\section*{Margin comments on the error of a simulated threshold spread}

\paragraph{At ``the relative error of the standard deviation''.}
Three things need a definition before this phrase has a value. Let $V_1,\dots,V_n$ be the computed threshold voltages of $n\ge 2$ devices. Each $V_i$ is the gate voltage at which the computed drain current reaches a fixed criterion at a fixed drain bias. Let $\mu$ and $\sigma^2>0$ be the mean and variance of the population from which the $V_i$ come, and let its fourth central moment be finite. The excess kurtosis and the sample variance are
\begin{equation}
K=\frac{\mathrm{E}\,(V-\mu)^4}{\sigma^4}-3,\qquad
S^2=\frac{1}{n-1}\sum_{i=1}^{n}(V_i-\bar V)^2,\qquad
\bar V=\frac1n\sum_{i=1}^{n}V_i .
\end{equation}
The relative standard error is the standard deviation of $S$ over repeated ensembles, divided by $\sigma$:
\begin{equation}
r_n=\frac{\sqrt{\operatorname{Var}S}}{\sigma}.
\end{equation}
The claim to be proved is
\begin{equation}
\lim_{n\to\infty}\sqrt{n}\,r_n=\sqrt{\frac{K+2}{4}},
\qquad\text{that is}\qquad
r_n\simeq\sqrt{\frac{K+2}{4n}}\quad\text{at large } n .
\label{eq:claim}
\end{equation}

\paragraph{At ``independent devices''.}
Independence is a property of the random inputs. Suppose that the atomistic configuration of each device is drawn independently from one distribution, and that one deterministic solver with one set of numerical settings maps each configuration to its threshold. Functions of independent, identically distributed inputs are themselves independent and identically distributed, so the $V_i$ are too. The $\sigma$ in question is then the spread of \emph{computed} thresholds. A discretisation error that changes this spread changes $\sigma$ itself, and a larger ensemble does not remove it.

\paragraph{At ``without loss of generality, unit variance''.}
Set $Z_i=(V_i-\mu)/\sigma$. Then
\begin{equation}
\mathrm{E}Z_i=0,\qquad \mathrm{E}Z_i^2=1,\qquad \mathrm{E}Z_i^4=K+3 .
\end{equation}
Since $\mathrm{E}Z^4\ge(\mathrm{E}Z^2)^2=1$, we have $K\ge-2$. Take $K>-2$ from here on, so that $Z^2$ has a positive variance. Write $Q=S^2/\sigma^2$ and $T=S/\sigma=\sqrt Q\ge 0$. Shifting by $\mu$ leaves the deviations from the sample mean unchanged, and scaling by $\sigma$ divides $S$ by $\sigma$. Hence $r_n^2=\operatorname{Var}T$.

\paragraph{At ``a lengthy calculation gives the variance of $S^2$''.}
It is short if squares and cross products are separated first. Expanding the squared deviations gives
\begin{equation}
Q=\frac{1}{n-1}\left[\sum_i Z_i^2-\frac1n\Bigl(\sum_i Z_i\Bigr)^2\right].
\end{equation}
The square of the sum equals $\sum_i Z_i^2+2\sum_{i<j}Z_iZ_j$. The coefficient of $\sum_i Z_i^2$ is therefore $(1-1/n)/(n-1)=1/n$, and
\begin{equation}
Q-1=A-B,\qquad
A=\frac1n\sum_i\,(Z_i^2-1),\qquad
B=\frac{2}{n(n-1)}\sum_{i<j}Z_iZ_j .
\label{eq:split}
\end{equation}
Both parts have mean zero, so $\mathrm{E}Q=1$. Their second moments follow one at a time.

First, $A$ is an average of $n$ independent terms, each of variance $\mathrm{E}Z^4-1=K+2$. Hence $\mathrm{E}A^2=(K+2)/n$.

Second, $B$ contains $n(n-1)/2$ products. Each has mean square $1$. Two different pairs contain an index that occurs once, and the mean of that factor is zero, so different products are uncorrelated. Hence
\begin{equation}
\mathrm{E}B^2=\frac{4}{n^2(n-1)^2}\,\frac{n(n-1)}{2}=\frac{2}{n(n-1)} .
\end{equation}

Third, every term of $\mathrm{E}(AB)$ has the form $\mathrm{E}[(Z_k^2-1)Z_iZ_j]$ with $i\neq j$. At least one of $i,j$ differs from $k$ and contributes a factor $\mathrm{E}Z=0$. The term vanishes even when the distribution is skewed. Therefore, for every $n\ge2$,
\begin{equation}
\operatorname{Var}Q=\frac{K+2}{n}+\frac{2}{n(n-1)}=\frac{K}{n}+\frac{2}{n-1}.
\label{eq:varq}
\end{equation}

\paragraph{At ``expanding the square root to first order''.}
The expansion needs no unspecified remainder. From $Q-1=T^2-1=2(T-1)+(T-1)^2$ it follows that
\begin{equation}
T-1=\frac{Q-1}{2}-\rho,\qquad \rho=\frac{(T-1)^2}{2}.
\label{eq:root}
\end{equation}
The linear term contributes a factor $1/2$ to the standard deviation, hence $1/4$ to the variance. That is the origin of the $4$ in the result.

\paragraph{At ``the remainder can be dropped''.}
A remainder that is small in a typical ensemble could still matter in a variance if rare ensembles made it large. What must be shown is $n\,\mathrm{E}\rho^2\to0$. Put $h=|T-1|/(T+1)$. Because $|Q-1|=|T-1|(T+1)$,
\begin{equation}
\rho=\tfrac12\,|Q-1|\,h,\qquad h\le1,\qquad h\le|T-1|\le|Q-1| .
\end{equation}
With $(A-B)^2\le2A^2+2B^2$ this gives
\begin{equation}
n\,\mathrm{E}\rho^2\le\tfrac12\,\mathrm{E}[nA^2h^2]+\tfrac12\,\mathrm{E}[nB^2h^2].
\end{equation}
The last expectation is at most $n\,\mathrm{E}B^2=2/(n-1)$, which tends to zero. For the other one, choose a cut $M>0$ and treat $nA^2\le M$ and $nA^2>M$ separately:
\begin{equation}
\mathrm{E}[nA^2h^2]\le M\,\mathrm{E}h^2+\mathrm{E}\bigl[nA^2;\,nA^2>M\bigr],
\end{equation}
where the semicolon restricts the expectation to the stated event. The first term is at most $M\operatorname{Var}Q$ and vanishes as $n\to\infty$ at fixed $M$.

For the second term, use the central limit theorem: $\sqrt n\,A$ converges in distribution to a Gaussian variable $G$ of mean zero and variance $K+2$. The function equal to $x^2$ for $x^2\le M$ and to zero elsewhere is bounded, and its two jumps have probability zero under $G$. Its expectation therefore converges. As $\mathrm{E}[nA^2]=K+2=\mathrm{E}G^2$ for every $n$, subtraction yields
\begin{equation}
\lim_{n\to\infty}\mathrm{E}\bigl[nA^2;\,nA^2>M\bigr]=\mathrm{E}\bigl[G^2;\,G^2>M\bigr].
\end{equation}
The right side becomes arbitrarily small as $M$ grows. Hence $n\,\mathrm{E}\rho^2\to0$. The fourth moment suffices; no eighth moment was needed.

\paragraph{At ``hence the standard error''.}
Multiply \eqref{eq:root} by $\sqrt n$ and take root-mean-square values. The linear term has the value $\tfrac12\sqrt{n\operatorname{Var}Q}$, which tends to $\tfrac12\sqrt{K+2}$ by \eqref{eq:varq}. The remainder has a value that tends to zero. The triangle inequality for root-mean-square values then gives
\begin{equation}
n\,\mathrm{E}(T-1)^2\longrightarrow\frac{K+2}{4}.
\label{eq:mse}
\end{equation}
This is a mean square about $1$, whereas a variance is taken about $\mathrm{E}T$. The expectation of \eqref{eq:root}, with $\mathrm{E}Q=1$, supplies the difference:
\begin{equation}
\mathrm{E}T-1=-\tfrac12\,\mathrm{E}(T-1)^2 .
\label{eq:bias}
\end{equation}
So $S$ underestimates $\sigma$ on average although $S^2$ is unbiased. By \eqref{eq:mse} the relative bias is $-(K+2)/(8n)$ to leading order. Its square is of order $1/n^2$, and
\begin{equation}
n\operatorname{Var}T=n\,\mathrm{E}(T-1)^2-n(\mathrm{E}T-1)^2\longrightarrow\frac{K+2}{4}.
\end{equation}
Taking the square root proves \eqref{eq:claim}.

\paragraph{At ``dividing by $n$ or by $n-1$''.}
With divisor $n$ the sample standard deviation becomes $\sqrt{(n-1)/n}\,S$. Its standard error is multiplied by the same factor, which tends to $1$. The limit in \eqref{eq:claim} is unchanged.

\paragraph{At ``for a Gaussian threshold distribution''.}
A standard Gaussian variable has $\mathrm{E}Z^4=3$, so $K=0$ and
\begin{equation}
r_n\simeq\frac{1}{\sqrt{2n}} .
\end{equation}
Here a finite-$n$ value is also available. For independent Gaussian thresholds, $(n-1)Q$ follows the chi-square law with $\nu=n-1$ degrees of freedom. Integrating the square root against its density gives
\begin{equation}
\mathrm{E}T=\frac{1}{\sqrt{\nu}}\int_0^\infty
\frac{x^{1/2}\,x^{\nu/2-1}e^{-x/2}}{2^{\nu/2}\,\Gamma(\nu/2)}\,dx
=\sqrt{\frac{2}{\nu}}\;\frac{\Gamma\bigl((\nu+1)/2\bigr)}{\Gamma(\nu/2)} ,
\end{equation}
and, because $\mathrm{E}T^2=1$,
\begin{equation}
r_n=\sqrt{1-(\mathrm{E}T)^2}.
\label{eq:finite}
\end{equation}

Replacing the finite-$n$ expression \eqref{eq:finite} by its large-$n$ form $1/\sqrt{2n}$ is the step illustrated here, with $r_n$ plotted against the number of devices for Gaussian thresholds, $K=0$. The large-$n$ form lies visibly too low for the smallest ensembles, and the two curves draw together as $n$ grows.

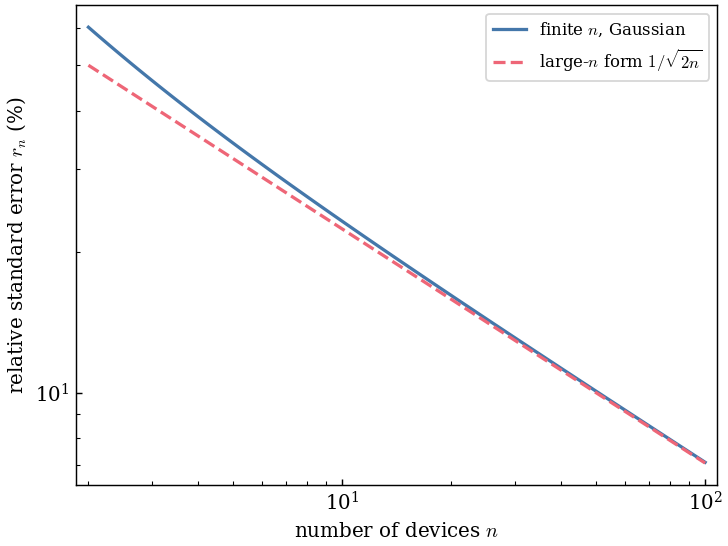

\paragraph{At ``choose the ensemble size accordingly''.}
Solving the large-$n$ form for the number of devices at a required relative error $r$ gives
\begin{equation}
n\simeq\frac{K+2}{4r^2}.
\end{equation}
Halving the error takes four times as many devices. At equal error, a population of excess kurtosis $K$ takes $(K+2)/2$ times as many devices as a Gaussian one.

\paragraph{At ``an ensemble of nanowire transistors''.}
Consider a model ensemble of $n=50$ nanowire transistors, each solved once with quantum transport for an independently drawn configuration. Let the population standard deviation of the threshold be an assumed $\sigma=20$~mV. If the thresholds are Gaussian, the large-$n$ formula gives
\begin{equation}
r_n\simeq\frac{1}{\sqrt{2n}}=10\,\%,\qquad
\sigma r_n\simeq 2\ \text{mV}.
\end{equation}
The finite-$n$ expression \eqref{eq:finite} gives $10.08\,\%$, so the two differ by less than one part in a hundred. If the population instead has an assumed excess kurtosis $K=1$, the large-$n$ formula gives
\begin{equation}
r_n\simeq\sqrt{\frac{K+2}{4n}}=12.2\,\%,\qquad
\sigma r_n\simeq 2.45\ \text{mV}.
\end{equation}
By the same formula, this model population needs $75$ devices to reach the relative error that 50 devices give in the Gaussian case.